Dear colleague,

When two subbands of your channel are occupied, an electron scattered from one into the other can carry directed motion with it, so the relaxation time of each subband depends on that of the other. I derive here the linear system that couples these times and the sheet conductivity that follows from it. I then evaluate both for a model of an InGaAs channel.

## Premises

I use SI units and write the electron charge as $-q$, with $q>0$. The results hold under five premises.

1. **Geometry and drive.** The electrons are confined along $z$ and move freely in a plane whose area $A$ is large enough for sums over wave vectors to become integrals. The gas is uniform and in a steady state. A uniform electric field $\mathcal E$ points along $x$, there is no magnetic field, and I work to first order in $\mathcal E$.

2. **Bands.** The energy $E_n(k)$ of subband $n$ depends on the magnitude $k$ of the in-plane wave vector $\mathbf k$ and not on its polar angle $\theta$, measured from the $x$ axis. It rises from the edge $\varepsilon_n=E_n(0)$ with speed $v_n=\hbar^{-1}dE_n/dk>0$ for $k>0$, and it need not be parabolic. The velocity is $v_n(\cos\theta,\sin\theta)$. There are two spin states and one valley. I call a subband open at energy $E$ if $\varepsilon_n<E$. Finitely many are open, and each has one wave number $k_n(E)$.

3. **Kinetics.** The gas is described by occupations $f_n(\mathbf k)$ that obey the semiclassical Boltzmann equation, without coherences between subbands. The field changes neither the subbands nor the transition rates. At zero field every occupation equals the Fermi function $f_0(E)=1/[1+e^{(E-E_F)/k_BT}]$, with chemical potential $E_F$ and temperature $T>0$.

4. **Scattering.** A static random potential $U$ scatters the electrons elastically and conserves their spin. The rate from the state $(n,\mathbf k)$ to the state $(m,\mathbf k')$ is given by Fermi's golden rule, with a bar for the average over the disorder:

$$S_{nm}(\mathbf k,\mathbf k')=\frac{2\pi}{\hbar}\frac{C_{nm}}{A}\,\delta\big(E_n(k)-E_m(k')\big),\qquad C_{nm}=A\,\overline{|\langle m\mathbf k'|U|n\mathbf k\rangle|^2}. \tag{1}$$

5. **Symmetry of the disorder.** At a given energy, $C_{nm}$ depends on the two directions through the deflection angle $\phi=\theta'-\theta$ alone, and it is a continuous, even function of $\phi$. For each open subband, $C_{nn}$ is positive on some interval of angles.

Because $U$ is Hermitian, a matrix element and its reverse have the same modulus, so $C_{nm}(\phi)=C_{mn}(-\phi)$. Evenness turns this into $C_{nm}(\phi)=C_{mn}(\phi)$. Throughout, angular integrals run from $-\pi$ to $\pi$, and sums over subbands cover all that are open at the energy considered, including $m=n$.

## Counting states and defining the rates

For one spin direction, $A^{-1}\sum_{\mathbf k}$ becomes $\int k\,dk\,d\theta/(2\pi)^2$. Within subband $n$ we have $dE=\hbar v_n\,dk$. The density of states per unit area, with both spins counted, and the rule for summing over one spin direction are therefore

$$g_n(E)=\frac{k_n}{\pi\hbar v_n},\qquad \frac1A\sum_{\mathbf k}\;\to\;\int\frac{g_n\,dE\,d\theta}{4\pi}. \tag{2}$$

Now sum (1) over the final states of subband $m$ whose deflection lies between $\phi$ and $\phi+d\phi$. Spin is conserved, so one spin direction contributes, and the delta function removes the energy integral. The result is $W_{nm}(\phi)\,d\phi$, where

$$W_{nm}(\phi)=\frac{2\pi}{\hbar}\,C_{nm}(\phi)\,\frac{g_m}{4\pi}=\frac{g_m\,C_{nm}(\phi)}{2\hbar}. \tag{3}$$

Thus $W_{nm}$ is the rate per unit angle from $n$ into $m$, and it contains the density of the final states. I leave its dependence on $E$ unwritten. The symmetry of $C_{nm}$ gives the reciprocity relation

$$g_nW_{nm}(\phi)=g_mW_{mn}(\phi). \tag{4}$$

## The linearised equation

The field changes the wave vector at the rate $\hbar\,dk_x/dt=-q\mathcal E$. With the abbreviations $f_n=f_n(\mathbf k)$ and $f_m'=f_m(\mathbf k')$, the steady, uniform Boltzmann equation reads

$$-\frac{q\mathcal E}{\hbar}\frac{\partial f_n}{\partial k_x}=\sum_{m,\mathbf k'}\Big[S_{mn}(\mathbf k',\mathbf k)\,f_m'(1-f_n)-S_{nm}(\mathbf k,\mathbf k')\,f_n(1-f_m')\Big]. \tag{5}$$

The forward and reverse rates in (5) are equal. The products of occupations then cancel, because $f_m'(1-f_n)-f_n(1-f_m')=f_m'-f_n$. The collision term is thus linear at any degree of degeneracy, and with (3) the equation becomes

$$-\frac{q\mathcal E}{\hbar}\frac{\partial f_n}{\partial k_x}=\sum_m\int W_{nm}(\phi)\big[f_m(E,\theta+\phi)-f_n(E,\theta)\big]\,d\phi. \tag{6}$$

The right side vanishes for $f_0$, which has the same value in all states of one energy. I write the departure from equilibrium as

$$f_n(E,\theta)=f_0(E)-q\mathcal E\left(-\frac{df_0}{dE}\right)\psi_n(E,\theta), \tag{7}$$

which defines a function $\psi_n$ with the dimension of length. The left side of (6) already carries one factor of $\mathcal E$, so to first order I may put $f_0$ in it. The chain rule gives $\partial f_0/\partial k_x=\hbar v_n\cos\theta\,df_0/dE$, and the left side becomes $q\mathcal E\,v_n\cos\theta\,(-df_0/dE)$.

Insert (7) on the right and divide both sides by $q\mathcal E(-df_0/dE)$, which is nonzero for $T>0$. What remains is

$$v_n\cos\theta=\sum_m\int W_{nm}(\phi)\big[\psi_n(\theta)-\psi_m(\theta+\phi)\big]\,d\phi. \tag{8}$$

Each energy has its own equation (8), which couples all directions and all open subbands at that energy. For given bands and rates, it contains neither the temperature nor the chemical potential.

## Separation into angular harmonics

Expand the unknown in a Fourier series, $\psi_n(\theta)=\sum_l\psi_n^{(l)}e^{il\theta}$, with $l$ running over all integers. A shift of the angle by $\phi$ multiplies harmonic $l$ by $e^{il\phi}$. Since $W_{nm}$ is even, the sine part of this factor integrates to zero, and the rates enter through their cosine moments

$$\Gamma_{nm}^{(l)}=\int W_{nm}(\phi)\cos l\phi\,d\phi. \tag{9}$$

The moment $\Gamma_{nm}^{(0)}$ is the total rate from $n$ into $m$. The term $\psi_n(\theta)$ in (8) is multiplied by the sum of these total rates, and the term $\psi_m(\theta+\phi)$ by the moment of order $l$. On harmonic $l$ the right side of (8) therefore acts as the matrix

$$K_{nm}^{(l)}=\delta_{nm}\sum_p\Gamma_{np}^{(0)}-\Gamma_{nm}^{(l)}. \tag{10}$$

The left side contains the two harmonics of $\cos\theta=(e^{i\theta}+e^{-i\theta})/2$. Equating coefficients gives one finite system for each $l$:

$$\sum_mK_{nm}^{(l)}\psi_m^{(l)}=\frac{v_n}{2}\,(\delta_{l,1}+\delta_{l,-1}). \tag{11}$$

To show that these systems have unique solutions for $l\ne0$, take any real numbers $u_n$ and form the sum $\sum_{n,m}g_nu_nK_{nm}^{(l)}u_m$. By (9) and (10) it equals the sum over $n$ and $m$ of $\int g_nW_{nm}(u_n^2-u_nu_m\cos l\phi)\,d\phi$. By (4) the weight $g_nW_{nm}$ is symmetric in its indices, so I may replace $u_n^2$ by $(u_n^2+u_m^2)/2$. This completes a square:

$$\sum_{n,m}g_nu_nK_{nm}^{(l)}u_m=\frac12\sum_{n,m}\int g_nW_{nm}(\phi)\,\big|u_n-u_me^{il\phi}\big|^2\,d\phi. \tag{12}$$

No term on the right is negative. The term with $m=n$ is $g_nu_n^2\int W_{nn}(1-\cos l\phi)\,d\phi$, and premise 5 makes it positive whenever $l\neq0$ and $u_n\ne0$. The symmetric matrix $g_nK_{nm}^{(l)}$ is therefore positive definite for $l\ne0$, and $K^{(l)}$ is invertible.

For $|l|\ge2$ the source in (11) vanishes, and so does $\psi_n^{(l)}$. A solver that stops its expansion after the first harmonic thus makes no truncation error at first order in the field.

For $l=0$ the source vanishes too, but (12) allows any solution that takes equal values in subbands connected by scattering. Such a term is independent of direction and carries no current. I set it to zero, which amounts to taking $f_0$ as the isotropic part of the distribution.

## The coupled relaxation times

The harmonics $l=1$ and $l=-1$ have the same matrix and the same source, so their coefficients are equal and combine into a cosine. I write

$$\psi_n(\theta)=\lambda_n\cos\theta,\qquad \lambda_n=v_n\tau_n,$$

which defines the transport length $\lambda_n$ and the relaxation time $\tau_n$ of subband $n$. With $K\equiv K^{(1)}$, equation (11) becomes $\sum_mK_{nm}\lambda_m=v_n$. Written out with (9) and (10), this is the first result:

$$\boxed{\,v_n=\sum_m\int W_{nm}(\phi)\,\big[v_n\tau_n-v_m\tau_m\cos\phi\big]\,d\phi\,} \tag{13}$$

The first term in the bracket counts the loss of directed motion by scattering out of subband $n$. The second counts its return by scattering in from subband $m$, projected through the angle $\phi$.

If a single subband is open, the speed cancels and (13) reduces to $1/\tau_1=\int W_{11}(1-\cos\phi)\,d\phi$. For $m\ne n$ the bracket contains two different transport lengths, so it cannot in general be factored into $v_n\tau_n(1-\cos\phi)$. The times must then be found together, one linear system for each energy.

## The sheet conductivity

The current per unit width is the charge times the velocity, summed over the occupied states of both spins and divided by $A$. By (2), its $x$ component is

$$j_x=-q\sum_n\int g_n\,dE\int\frac{d\theta}{2\pi}\,v_n\cos\theta\,f_n(E,\theta). \tag{14}$$

The equilibrium part of (7) drops out, since $\cos\theta$ averages to zero. In the remaining part the two factors of $-q$ multiply to $q^2$, and the angular average of $\cos^2\theta$ is $1/2$. The transverse current contains the average of $\sin\theta\cos\theta$ and vanishes. The direction of the $x$ axis was arbitrary, so the conductivity is a scalar, $\sigma=j_x/\mathcal E$. This is the second result:

$$\boxed{\,\sigma=\frac{q^2}{2}\sum_n\int_{\varepsilon_n}^\infty g_n\,v_n^2\,\tau_n\left(-\frac{df_0}{dE}\right)dE\,} \tag{15}$$

Its unit is the siemens, and $1/\sigma$ is your sheet resistance. It is convenient to collect the subbands at each energy into one function:

$$\sigma=\int s(E)\left(-\frac{df_0}{dE}\right)dE,\qquad s(E)=\frac{q^2}{2}\sum_ng_nv_n\lambda_n. \tag{16}$$

As $T\to0$ the weight $-df_0/dE$ tends to $\delta(E-E_F)$, so $\sigma\to s(E_F)$ wherever $s$ is continuous.

For a parabolic subband of mass $m_n^*$, equation (2) gives the constant $g_n=m_n^*/\pi\hbar^2$, and $v_n^2/2=(E-\varepsilon_n)/m_n^*$. Integration by parts shows that $\int g_n(E-\varepsilon_n)(-df_0/dE)\,dE=\int g_nf_0\,dE=N_n$, the sheet density of that subband. Equation (15) then takes the form

$$\sigma=q\sum_nN_n\mu_n,\qquad \mu_n=\frac{q\langle\tau_n\rangle}{m_n^*}, \tag{17}$$

where $\langle\tau_n\rangle$ is the energy average with weight $(E-\varepsilon_n)(-df_0/dE)$. The subbands add as parallel conductors, but through (13) each mobility $\mu_n$ depends on the scattering in the other subbands.

## A maximum principle

Let $G$ be the diagonal matrix of the $g_n$, and let $B=GK$, which is symmetric and positive definite by (12). In vector notation (13) reads $B\lambda=Gv$, so that $s=(q^2/2)\,\lambda^{\mathsf T}B\lambda$. Hence $s$ is positive whenever a subband is open.

For any real trial vector $u$, define $\Phi(u)$ by the first equality below. The second follows on expanding the last term and using $B\lambda=Gv$:

$$\Phi(u)=2u^{\mathsf T}Gv-u^{\mathsf T}Bu=\lambda^{\mathsf T}B\lambda-(u-\lambda)^{\mathsf T}B\,(u-\lambda). \tag{18}$$

The maximum of $\Phi$ lies at $u=\lambda$, and $s$ is $q^2/2$ times that maximum. Every trial vector therefore gives a lower bound on $s$, with an error quadratic in $u-\lambda$.

Adding rates that satisfy (4) adds non-negative terms to (12), and so cannot raise $\Phi(u)$ for any $u$. At fixed bands, temperature and chemical potential, additional elastic scattering therefore cannot raise the conductivity.

## Two open subbands

Define the intrasubband transport rates $a_n=\Gamma_{nn}^{(0)}-\Gamma_{nn}^{(1)}$, which are positive by premise 5. For two open subbands, (10) gives

$$K=\begin{pmatrix}a_1+\Gamma_{12}^{(0)}&-\Gamma_{12}^{(1)}\\-\Gamma_{21}^{(1)}&a_2+\Gamma_{21}^{(0)}\end{pmatrix}. \tag{19}$$

Its determinant $D=K_{11}K_{22}-\Gamma_{12}^{(1)}\Gamma_{21}^{(1)}$ is positive, because $\det B=g_1g_2D$ is. Cramer's rule for the $\lambda_n$, followed by division by $v_n$, yields

$$\tau_1=\frac{K_{22}+\Gamma_{12}^{(1)}\,v_2/v_1}{D},\qquad \tau_2=\frac{K_{11}+\Gamma_{21}^{(1)}\,v_1/v_2}{D}. \tag{20}$$

When these are inserted in (16), reciprocity makes the two cross terms equal, and

$$s=\frac{q^2}{2D}\Big[g_1v_1^2K_{22}+g_2v_2^2K_{11}+2g_1\Gamma_{12}^{(1)}v_1v_2\Big]. \tag{21}$$

If the intersubband rate is independent of angle, its first moment vanishes and (20) reduces to $\tau_n=1/K_{nn}$. The two equations are thus coupled through the angular asymmetry of the intersubband rate.

Two uncoupled estimates bracket the solution. The first discards intersubband scattering altogether and sets $\tau_n=1/a_n$; by the maximum principle it gives an upper bound. The second keeps the diagonal of (19) and sets $\tau_n=1/K_{nn}$. The trial vector $u_n=v_n/K_{nn}$ gives $\Phi=\sum_ng_nv_n^2/K_{nn}+2g_1\Gamma_{12}^{(1)}u_1u_2$, so this estimate is a lower bound provided that $\Gamma_{12}^{(1)}\ge0$. Under that condition,

$$s_{\rm diag}\equiv\frac{q^2}{2}\sum_n\frac{g_nv_n^2}{K_{nn}}\;\le\;s\;\le\;\frac{q^2}{2}\sum_n\frac{g_nv_n^2}{a_n}\equiv s_{\rm intra}. \tag{22}$$

Equation (21) also determines what happens where the second subband opens. Suppose that both subbands are parabolic and that each $C_{nm}$ is a positive, continuous function of the transferred wave number $Q=|\mathbf k'-\mathbf k|$. As $E$ falls to $\varepsilon_2$, both $k_2$ and $v_2$ tend to zero, and the intersubband transfer tends to $k_1$ at every angle. The first intersubband moments then vanish, while $\Gamma_{12}^{(0)}$ stays positive because $g_2$ is constant.

Just above the edge, (21) therefore tends to $q^2g_1v_1^2/2K_{11}$. Just below it a single subband is open, and $s=q^2g_1v_1^2/2a_1$. The function $s$ steps down in the ratio

$$\frac{s(\varepsilon_2^+)}{s(\varepsilon_2^-)}=\frac{a_1}{a_1+\Gamma_{12}^{(0)}}\bigg|_{E\to\varepsilon_2^+}. \tag{23}$$

## The same problem on an angular grid

Suppose that you solve (8) directly on $J\ge3$ equally spaced directions $\theta_j=2\pi j/J$, replacing the integral by $2\pi/J$ times the sum over the deflections $\phi_j=2\pi j/J$. I take each $W_{nn}$ to be positive on this grid, and the Fourier series $W_{nm}(\phi)=(2\pi)^{-1}\sum_l\Gamma_{nm}^{(l)}e^{-il\phi}$ to converge absolutely.

The grid maps onto itself under these deflections and under reflection of the angle. The discrete harmonics therefore separate as before, and the argument from (12) applies with sums in place of integrals. The grid average of $e^{i(l-l')\phi_j}$ is 1 if $l-l'$ is a multiple of $J$ and 0 otherwise. Inserting the Fourier series gives the moments that the grid uses:

$$\frac{2\pi}{J}\sum_{j=0}^{J-1}W_{nm}(\phi_j)\cos l\phi_j=\sum_{p=-\infty}^{\infty}\Gamma_{nm}^{(l+pJ)}. \tag{24}$$

For $J\ge3$ the grid average of $\cos^2\theta_j$ is still $1/2$. The grid solution is thus given by (19) to (21) with the moments of order 0 and 1 replaced by (24). Its whole angular error comes from the terms with $p\ne0$, that is, from moments of order $J-1$ and higher.

## Numerical illustration: a model InGaAs channel

I represent the channel by a flat well with hard walls and an assumed width $L$ of 20 nm. All subbands are parabolic, with an assumed mass $m^*$ of 0.04 free-electron masses. The disorder is the total random potential felt by the electrons, with zero mean and the correlation

$$\overline{U(\mathbf r)U(\mathbf r')}=U_0^2\exp\big(-|\mathbf r-\mathbf r'|^2/\Lambda^2\big). \tag{25}$$

Its strength $U_0$ is assumed to be 10 meV and its correlation length $\Lambda$ is assumed to be 8 nm. I take a sheet density $N_s$ of 2 × 10¹² cm⁻² and the limit $T\to0$. All the numbers below belong to this model and are not properties of the material.

**Occupation.** The envelope functions are $\chi_n(z)=\sqrt{2/L}\,\sin(n\pi z/L)$ for $0<z<L$, and the edges are $\varepsilon_n=(n\pi\hbar/L)^2/2m^*$, measured from the bottom of the well. Every subband has the density of states $g=m^*/\pi\hbar^2$. With two subbands occupied, $N_s=g(2E_F-\varepsilon_1-\varepsilon_2)$, which puts $E_F$ at 119 meV. This lies above the second edge, at 94.0 meV, and below the third, at 212 meV, so two subbands are open at $E_F$.

**Rates.** The squared matrix element in (1) is a double integral over $\mathbf r$ and $\mathbf r'$, and its average contains the correlation (25). That correlation factors into an in-plane part and a part along $z$. The in-plane Fourier transform of the Gaussian is $\pi\Lambda^2e^{-Q^2\Lambda^2/4}$, so $C_{nm}=\pi\Lambda^2U_0^2F_{nm}e^{-Q^2\Lambda^2/4}$, with the form factor

$$F_{nm}=\int_0^L\!\!\int_0^L\chi_n(z)\chi_m(z)\,\chi_n(z')\chi_m(z')\,e^{-(z-z')^2/\Lambda^2}\,dz\,dz'. \tag{26}$$

Integrating first at fixed separation $t=|z-z'|/L$ leaves $F_{nm}=2\int_0^1R_{nm}(t)\,e^{-t^2L^2/\Lambda^2}dt$, where

$$R_{nn}=(1-t)\left(1+\tfrac12\cos2n\pi t\right)+\frac{3\sin2n\pi t}{4n\pi},$$

$$R_{12}=\frac{1-t}{2}(\cos\pi t+\cos3\pi t)-\frac{3\sin\pi t}{4\pi}+\frac{7\sin3\pi t}{12\pi}.$$

The values are $F_{11}$ = 0.736, $F_{22}$ = 0.580 and $F_{12}$ = 0.192.

The transfer obeys $Q^2=k_n^2+k_m^2-2k_nk_m\cos\phi$. With $\kappa_n=k_n\Lambda/2$, equation (3) becomes

$$W_{nm}(\phi)=\frac{\Gamma_0}{2\pi}F_{nm}\,e^{-\kappa_n^2-\kappa_m^2+2\kappa_n\kappa_m\cos\phi},\qquad \Gamma_0=\frac{\pi m^*U_0^2\Lambda^2}{\hbar^3}. \tag{27}$$

The integral representation of the modified Bessel function, $\int e^{x\cos\phi}\cos l\phi\,d\phi=2\pi I_l(x)$, then gives every moment:

$$\Gamma_{nm}^{(l)}=\Gamma_0F_{nm}\,e^{-\kappa_n^2-\kappa_m^2}\,I_l(2\kappa_n\kappa_m). \tag{28}$$

The rate scale $\Gamma_0$ is 16.0 ps⁻¹. At the Fermi energy, $\Gamma_{12}^{(0)}$ is 0.732 ps⁻¹ and $\Gamma_{12}^{(1)}$ is 0.458 ps⁻¹. The reverse moments have the same values, since the two densities of states are equal.

**Relaxation times.** Equations (19), (20) and (17) give the following values at $E_F$.

| Quantity | Subband 1 | Subband 2 |
|---|---|---|
| Sheet density $N_n$ (cm⁻²) | 1.59 × 10¹² | 4.11 × 10¹¹ |
| Wave number $k_n$ (nm⁻¹) | 0.316 | 0.161 |
| Speed $v_n$ (m/s) | 9.15 × 10⁵ | 4.65 × 10⁵ |
| Intrasubband estimate $1/a_n$ (ps) | 2.05 | 0.337 |
| Diagonal estimate $1/K_{nn}$ (ps) | 0.819 | 0.270 |
| Coupled time $\tau_n$ (ps) | 0.913 | 0.493 |
| Transport length $\lambda_n$ (nm) | 835 | 229 |
| Mobility $\mu_n$ (cm²/(V s)) | 4.01 × 10⁴ | 2.17 × 10⁴ |

Compared with $1/a_n$, intersubband scattering shortens the time of the first subband and lengthens that of the second. You can see why from the second row of (19), which gives $a_2\lambda_2=v_2+\Gamma_{21}^{(1)}\lambda_1-\Gamma_{21}^{(0)}\lambda_2$. The time $\tau_2$ exceeds $1/a_2$ when $\lambda_1/\lambda_2$ exceeds $\Gamma_{21}^{(0)}/\Gamma_{21}^{(1)}$, and here these ratios are 3.64 and 1.60. The second subband receives more directed motion from the first than it loses to it.

**Conductivity.** Equation (15) gives a sheet conductivity of 11.6 mS, or a sheet resistance of 85.9 Ω per square. The second subband holds 20.5 % of the electrons and carries 12.2 % of the current.

Since $\Gamma_{12}^{(1)}$ is positive, both bounds in (22) apply. The diagonal estimate is 9.95 mS, which is 15 % too low. The intrasubband estimate is 23.9 mS, too high by a factor of 2.05.

If you vary the density in this same well, the second subband opens at $N_s=g(\varepsilon_2-\varepsilon_1)$, which is 1.18 × 10¹² cm⁻². By (23), the conductivity at $T\to0$ drops there to 0.466 times its value just below the threshold.

The sheet conductivity at $T\to0$ is plotted against $N_s$ together with the two estimates of (22), at fixed $L$ = 20 nm, $U_0$ = 10 meV and $\Lambda$ = 8 nm. The three curves coincide while a single subband is open. Beyond the threshold the intrasubband estimate misses the drop and stays too high, whereas the diagonal estimate reproduces the drop and then runs below the coupled result.

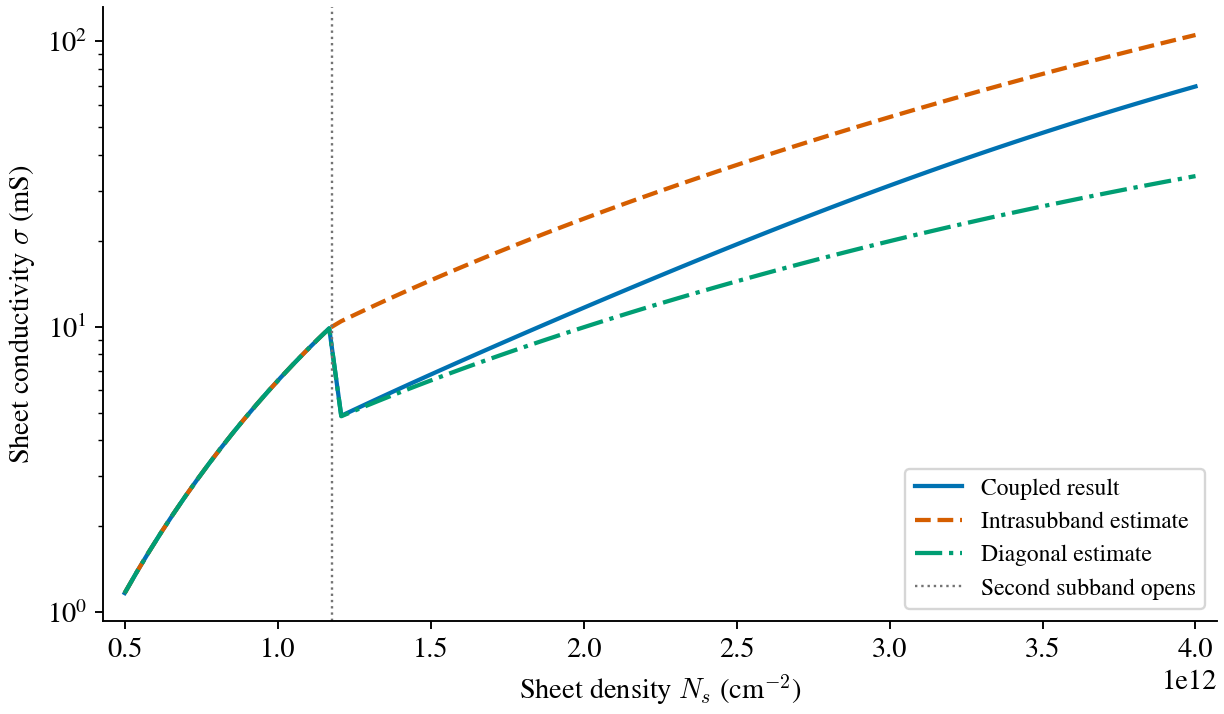

Finally, at the original density, the moments (28) inserted in (24) give the error of a solver on an angular grid. With 6 directions its conductivity is 12.0 mS, which is 2.9 % too high. With 12 directions it exceeds the coupled result of 11.6 mS by a relative amount of 1.6 × 10⁻⁶.